**Appendix: One-site model of the quarter-kT oxygen-pressure law**

**A.1 Premises and conventions**

A metal gate lies on an oxide that has a plane of oxygen sites close to the metal. The conditions are those of a Pt/HfSiO stack at 750 K, with the oxygen pressure p raised from p₁ = 10⁻⁴ bar to p₂ = 0.2 bar. The energies and lengths of the stack are assumed model parameters, so the absolute levels computed below belong to the model.

Let E_F be the Fermi level of the metal and E_ref the local vacuum level of the oxide just beyond the plane of sites, where the oxide is field-free (flat band). The effective work function is

W = E_ref − E_F.

Each site is either filled or a doubly charged vacancy. Making a vacancy releases one oxygen atom to the gas and two electrons to the metal:

O(site) ⇌ V²⁺ + 2 e⁻(metal) + ½ O₂(gas).

The gas is ideal. Its chemical potential per oxygen atom is half that of the molecule:

μ_O(p) = μ_O° + (kT/2) ln(p/p°), with p° = 1 bar.

The vacancy fraction θ is the fraction of sites that are vacant. It has the same value at both pressures, and T is constant.

**A.2 The one-site solution**

Take a plane of identical, independent sites that share one value of W. Let g be the free energy of making a vacancy when the two electrons are placed at E_ref and the oxygen atom is placed at the zero of μ_O. Moving the electrons from E_ref to E_F lowers the energy by 2W. The free energy of the vacant state relative to the filled state is therefore

G = g + μ_O(p) − 2W.

With x = exp(−G/kT), the partition function of one site is 1 + x, and the vacancy fraction is

θ = x/(1 + x).

Hence x = θ/(1 − θ), and solving for W gives

W = ½ [g + μ_O° + (kT/2) ln(p/p°) + kT ln(θ/(1 − θ))].

At constant T and θ, the pressure term alone changes:

ΔW = W(p₂) − W(p₁) = (kT/4) ln(p₂/p₁).

The factor ¼ has two sources. One factor ½ comes from the two atoms in O₂, the other from the two electrons per vacancy. The sign is positive because a higher pressure raises the cost of removing oxygen. At fixed θ this cost is balanced by a lower Fermi level on the oxide's energy scale, which is a larger W.

**A.3 Numbers**

The assumed parameters are g + μ_O° = 10.2 eV at this temperature and θ = 0.1. With kT = 64.63 meV, the one-site solution gives

W(p₁) = 4.8802 eV,
W(p₂) = 5.0030 eV,
ΔW = 0.1228 eV.

The pressure ratio is 2000, and each factor of ten in pressure contributes 37.2 meV. The assumed values of g + μ_O° and θ fix the absolute levels but cancel from ΔW.

**A.4 Comparison with the general statement**

Now let a cell contain M sites, with any finite interaction energies between its vacancies. Define

X = exp[(2W − μ_O)/kT].

The partition function of the cell is

Z = Σₙ zₙ Xⁿ, n = 0, …, M.

Here zₙ sums the Boltzmann factors of all arrangements of n vacancies, with their electrons placed at E_ref. These factors depend on T but not on p or W. The vacancy fraction and its slope are

θ = ⟨n⟩/M = (1/M) d ln Z/d ln X,
dθ/d ln X = (⟨n²⟩ − ⟨n⟩²)/M.

The variance is positive, since every n from 0 to M has a nonzero weight. Thus θ rises strictly with X, and a fixed θ at fixed T selects one value of X. It follows that 2W − μ_O is the same at both pressures, so

ΔW = ½ Δμ_O = (kT/4) ln(p₂/p₁).

The one-site model is the case M = 1. It gives the same shift as the general statement, because interactions change the value of X that belongs to θ but leave that value independent of pressure.

A pair of sites shows this explicitly. Let two vacancies in the same pair repel each other with an assumed energy J = 0.1 eV, and set y = exp(−J/kT). With x = exp(−G/kT) as before,

Z = 1 + 2x + yx²,
θ = (x + yx²)/(1 + 2x + yx²).

The second equation is a quadratic in x:

y(1 − θ)x² + (1 − 2θ)x − θ = 0.

For 0 < θ < 1 its positive root is

x = {−(1 − 2θ) + √[(1 − 2θ)² + 4yθ(1 − θ)]} / [2y(1 − θ)].

The work function follows from W = ½[g + μ_O(p) + kT ln x]. For the same θ as before, the pair gives W(p₁) = 4.8831 eV and W(p₂) = 5.0059 eV. Both levels lie above those of the independent sites, while their difference is again 0.1228 eV.

**A.5 How a nearly fixed concentration supplies the shift**

The derivation above takes θ as given. An electrostatic closure shows how W can move while θ stays nearly constant. Let the plane have N sites per area at distance s from the metal, and let the oxide between them have relative permittivity κ. The vacancy charge 2eNθ per area and its countercharge on the metal form a parallel-plate capacitor. The positive sheet lowers E_ref relative to E_F, so

W = W_c − Bθ, with B = 2e²Ns/(κε₀).

W_c is the effective work function without vacancies and is taken as independent of pressure. In this closure a strictly constant θ would leave W constant. The shift must therefore come from a change Δθ = −ΔW/B, which tends to zero at finite ΔW as B grows.

For the one-site model, differentiating the equilibrium condition at constant T gives

2 dW = (kT/2) d ln p + kT dθ/[θ(1 − θ)].

Inserting dθ = −dW/B yields

dW/d ln p = (kT/4) / {1 + kT/[2Bθ(1 − θ)]}.

For B → ∞ at given θ between 0 and 1, the slope becomes kT/4. This limit is the fixed-concentration premise expressed in electrostatic terms.

Between two pressures the closure gives the integrated relation

ln(p₂/p₁) = 4ΔW/kT − 2 ln{θ₂(1 − θ₁)/[θ₁(1 − θ₂)]}, with θ₂ = θ₁ − ΔW/B.

Assume N = 10¹⁵ cm⁻², s = 0.3 nm and κ = 12. Then B = 9.05 eV. Starting from θ₁ = 0.1 at p₁, the solution at p₂ is

ΔW = 0.1178 eV, θ₂ = 0.0870.

This shift is 96.0 % of the fixed-concentration value. If B is made ten times larger, with θ₁ and W(p₁) kept by adjusting W_c, the solution becomes

ΔW = 0.1223 eV, θ₂ = 0.0986,

which is 99.6 % of the fixed-concentration value. The change in θ shrinks, and the shift approaches (kT/4) ln(p₂/p₁) from below.

The plot below shows ΔW from the closure as a function of B for the pressure step from 10⁻⁴ to 0.2 bar at 750 K, with θ₁ = 0.1 and W(p₁) held fixed. The shift is small at the lowest B, rises with B, and levels off towards the fixed-concentration value. At the B of the assumed stack, 9.05 eV, it is already close to this limit.

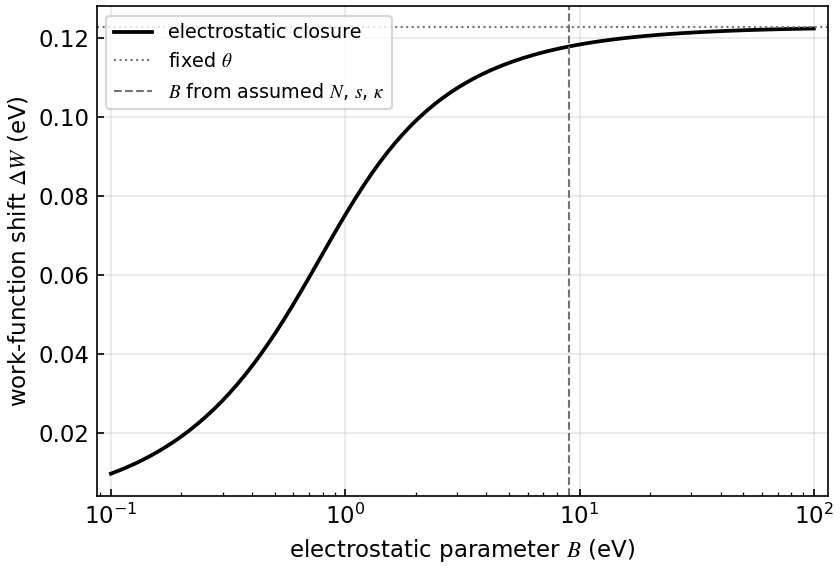

